\section*{Appendix: Limits and scaling of the bound on stepwise proton--electron transfer}

\subsection*{Scheme and conventions}

Superoxide in dimethylformamide (DMF) is reduced by a dissolved anion $\mathrm{R^-}$, with water as proton donor:
\begin{equation}
\mathrm{O_2^{\bullet-}+R^-+H_2O\longrightarrow HO_2^-+OH^-+R}.
\end{equation}
Two stepwise paths are considered. Electron transfer first (E) and proton transfer first (P) read
\begin{align}
\text{E:}\quad &\mathrm{O_2^{\bullet-}+R^-\rightleftharpoons O_2^{2-}+R},\quad \mathrm{O_2^{2-}+H_2O\to HO_2^-+OH^-},\\
\text{P:}\quad &\mathrm{O_2^{\bullet-}+H_2O\rightleftharpoons HO_2^{\bullet}+OH^-},\quad \mathrm{HO_2^{\bullet}+R^-\to HO_2^-+R}.
\end{align}
The concentrations $w=[\mathrm{H_2O}]$, $r=[\mathrm{R^-}]$, $q=[\mathrm{R}]$ and $s=[\mathrm{OH^-}]$ are held fixed. The solutes are ideal, all with the same standard concentration, and the return of $\mathrm{HO_2^-}$ is excluded. The first steps have free energies $\Delta G_E,\Delta G_P>0$ and equilibrium constants $K_i=e^{-u_i}$, with $u_i=\Delta G_i/RT$. These constants are dimensionless because each first step conserves the number of solute particles.

\subsection*{Derivation of the bound}

For path $i$, let $a_i$, $b_i$ and $c_i$ be the pseudo-first-order constants for forming the intermediate, for its return and for its conversion to product. A concerted channel, if present, removes superoxide with constant $k_c r$. In a mode decaying as $e^{-\lambda t}$, the intermediate-to-superoxide ratio is $a_i/(b_i+c_i-\lambda)$, so that
\begin{equation}
\lambda=k_c r+\sum_i a_i\,\frac{c_i-\lambda}{b_i+c_i-\lambda}.
\end{equation}
With all $a_i,b_i,c_i$ positive, the Perron--Frobenius theorem gives the slowest mode positive amplitudes, hence $\lambda<b_i+c_i$. Each fraction equals $1-b_i/(b_i+c_i-\lambda)$ and decreases with $\lambda$. Setting $\lambda=0$ on the right therefore gives
\begin{equation}
\lambda\le k_c r+\sum_i\frac{a_ic_i}{b_i+c_i}
=k_c r+\sum_i\frac{a_i}{b_i}\,\frac{b_ic_i}{b_i+c_i}.
\end{equation}
The ratio $a_i/b_i$ is fixed by detailed balance: it is $K_E r/q$ for E and $K_P w/s$ for P. The last factor increases with both $b_i$ and $c_i$, since $\partial_b[bc/(b+c)]=c^2/(b+c)^2$ and the expression is symmetric. If no second-order constant for return or conversion exceeds $k_d$, these rates are at most $b_E=k_dq$, $c_E=k_dw$, $b_P=k_ds$ and $c_P=k_dr$. Defining $k_{\rm obs}=\lambda/r$ for the slowest mode yields
\begin{equation}
k_{\rm obs}\le k_c+B_E+B_P,\qquad
B_E=K_Ek_d\frac{w}{q+w},\qquad
B_P=K_Pk_d\frac{w}{s+r}.
\end{equation}
For $w\gg q$, the first bound becomes $K_Ek_d$. The second carries the mass-action factor $w/(s+r)$. If the two stepwise paths and the concerted channel are the available routes, a concerted contribution is required when $k_{\rm obs}$ exceeds the sum $B=B_E+B_P$. It then satisfies $k_c\ge k_{\rm obs}-B$.

\subsection*{Dimensional analysis and the ceiling}

Without a concerted channel, the bound involves $B$, $k_d$, four concentrations, two free energies and $RT$. Concentration, time and molar energy are three independent dimensions, leaving six groups:
\begin{equation}
\frac{B}{k_d}=f\!\left(\frac wq,\frac ws,\frac rs,u_E,u_P\right)
=\frac{e^{-u_E}}{1+q/w}+\frac{e^{-u_P}\,w/s}{1+r/s}.
\end{equation}
The ceiling $k_d$ follows from steady diffusion to contact. For equal spheres of radius $\sigma$ with Stokes friction in a solvent of viscosity $\eta$, the relative diffusion coefficient is $2k_BT/(6\pi\eta\sigma)$ and the contact distance is $2\sigma$. Thus
\begin{equation}
k_d=4\pi N_A\,\frac{2k_BT}{6\pi\eta\sigma}\,2\sigma=\frac{8RT}{3\eta}.
\end{equation}
Long-range forces are omitted. Each of the four capped steps has an uncharged partner, so no force acts between two net charges.

If a partner must first form an encounter pair with association constant $K_A$, and the pair reacts with constant $k_a$, stationarity of the pair gives $k=k_d/[1+k_d/(K_Ak_a)]$. Transition-state theory with transmission coefficient at most one and non-negative activation free energy gives $k_a\le k_BT/h$. Hence
\begin{equation}
k\le k_{\max}=\frac{k_d}{1+\eta^*/\eta},\qquad \eta^*=\frac{8N_Ah}{3K_A}.
\end{equation}
For a single path inside a preassembled complex, both $b$ and $c$ are capped by $k_BT/h$, and $\lambda\le K_1k_BT/(2h)$.

\subsection*{Small and large regimes}

The leading terms and first corrections are as follows.

\begin{center}
\begin{tabular}{lllll}
Quantity & Parameter & Small & Crossover & Large\\ \hline
$B_E/(K_Ek_d)$ & $w$ & $(w/q)(1-w/q)$ & $w=q$ & $1-q/w$\\
$B_E/(K_Ek_d)$ & $q$ & $1-q/w$ & $q=w$ & $(w/q)(1-w/q)$\\
$B_P/(K_Pk_d)$ & $r$ & $(w/s)(1-r/s)$ & $r=s$ & $(w/r)(1-s/r)$\\
$B_P/(K_Pk_d)$ & $s$ & $(w/r)(1-s/r)$ & $s=r$ & $(w/s)(1-r/s)$\\
$k_{\max}$ & $\eta$ & $(K_Ak_BT/h)(1-\eta/\eta^*)$ & $\eta=\eta^*$ & $k_d(1-\eta^*/\eta)$
\end{tabular}
\end{center}

The bound $B_P$ is linear in $w$ throughout, whereas $B_E$ saturates. The two are equal at
\begin{equation}
w^*=(s+r)\frac{K_E}{K_P}-q,
\end{equation}
provided this is positive. At fixed concentrations the same crossover lies at $\Delta G_P-\Delta G_E=RT\ln[(q+w)/(s+r)]$. Well to either side, the sum is the larger bound times one plus the small ratio of the other to it.

For small $u_i$, $K_i=1-u_i+\dots$; for larger $u_i$, every increase of $\Delta G_i$ by $RT$ divides $B_i$ by $e$. At fixed $\eta$, $\Delta G_i$ and concentrations,
\begin{equation}
\frac{\partial\ln B_i}{\partial\ln T}=1+u_i.
\end{equation}
The diffusion term dominates this slope for $u_i\ll1$ and the free-energy term for $u_i\gg1$, with the crossover at $T=\Delta G_i/R$.

\subsection*{Numbers for a model of superoxide and water in DMF}

The model takes assumed values $\Delta G_E=$ 60 kJ/mol, $\Delta G_P=$ 75 kJ/mol and $\eta=$ 0.001 Pa\,s. The conditions are $T=$ 298 K, $w=$ 500 mol/m$^3$, and $r$, $q$ and $s$ equal to 1, 1 and 1 mol/m$^3$. The results below belong to this model.

The exponents are $u_E=$ 24.2 and $u_P=$ 30.3, and the ceiling is $k_d=$ 6.61 × 10⁶ m$^3$\,mol$^{-1}$\,s$^{-1}$. The bounds, in m$^3$\,mol$^{-1}$\,s$^{-1}$, are
\begin{itemize}
\item electron transfer first: $B_E=$ 2.01 × 10⁻⁴;
\item proton transfer first: $B_P=$ 1.18 × 10⁻⁴;
\item both together: $B=$ 3.19 × 10⁻⁴.
\end{itemize}
The crossover lies at $w^*=$ 851 mol/m$^3$, above the chosen water concentration, so $B_E$ is the larger bound.

Which stepwise path dominates the bound as the water concentration changes? The plot shows $B_E$, $B_P$ and their sum against $w$, with $r$, $q$ and $s$ held at 1, 1 and 1 mol/m$^3$, $\Delta G_E=$ 60 kJ/mol, $\Delta G_P=$ 75 kJ/mol, $T=$ 298 K and $\eta=$ 0.001 Pa\,s. Electron transfer first dominates at low $w$ but its bound saturates, while the bound for proton transfer first keeps rising linearly and takes over above $w^*$.

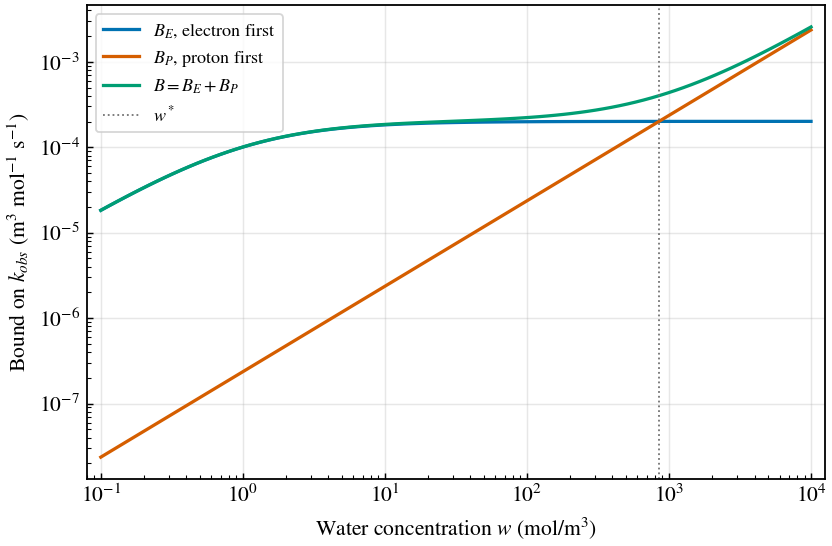

A hypothetical reading of 2.5 × 10⁻⁴ m$^3$\,mol$^{-1}$\,s$^{-1}$ exceeds $B_E$ and $B_P$ separately but lies below their sum. It does not establish a concerted step. A second hypothetical reading of 2 × 10⁻³ m$^3$\,mol$^{-1}$\,s$^{-1}$ exceeds the sum and requires $k_c\ge$ 0.00168 m$^3$\,mol$^{-1}$\,s$^{-1}$.

This second conclusion depends on the assumed free energies. With $\Delta G_P$ fixed, the stepwise bound reaches a reading $k_{\rm obs}>B_P$ when
\begin{equation}
\Delta G_E=RT\ln\frac{k_dw}{(q+w)(k_{\rm obs}-B_P)}.
\end{equation}
For the second reading this threshold is 54.5 kJ/mol; at or below it, the inequality no longer requires a concerted contribution.

For an assumed $K_A=$ 10⁻⁴ m$^3$/mol, the viscosity crossover is $\eta^*=$ 1.06 × 10⁻⁵ Pa\,s. It lies below the model viscosity, and $k_{\max}/k_d=$ 0.9895. If a preassembled complex is assigned the same assumed free energy $\Delta G_E$ for its first step, its single-path bound is $\lambda\le$ 94.4 s$^{-1}$.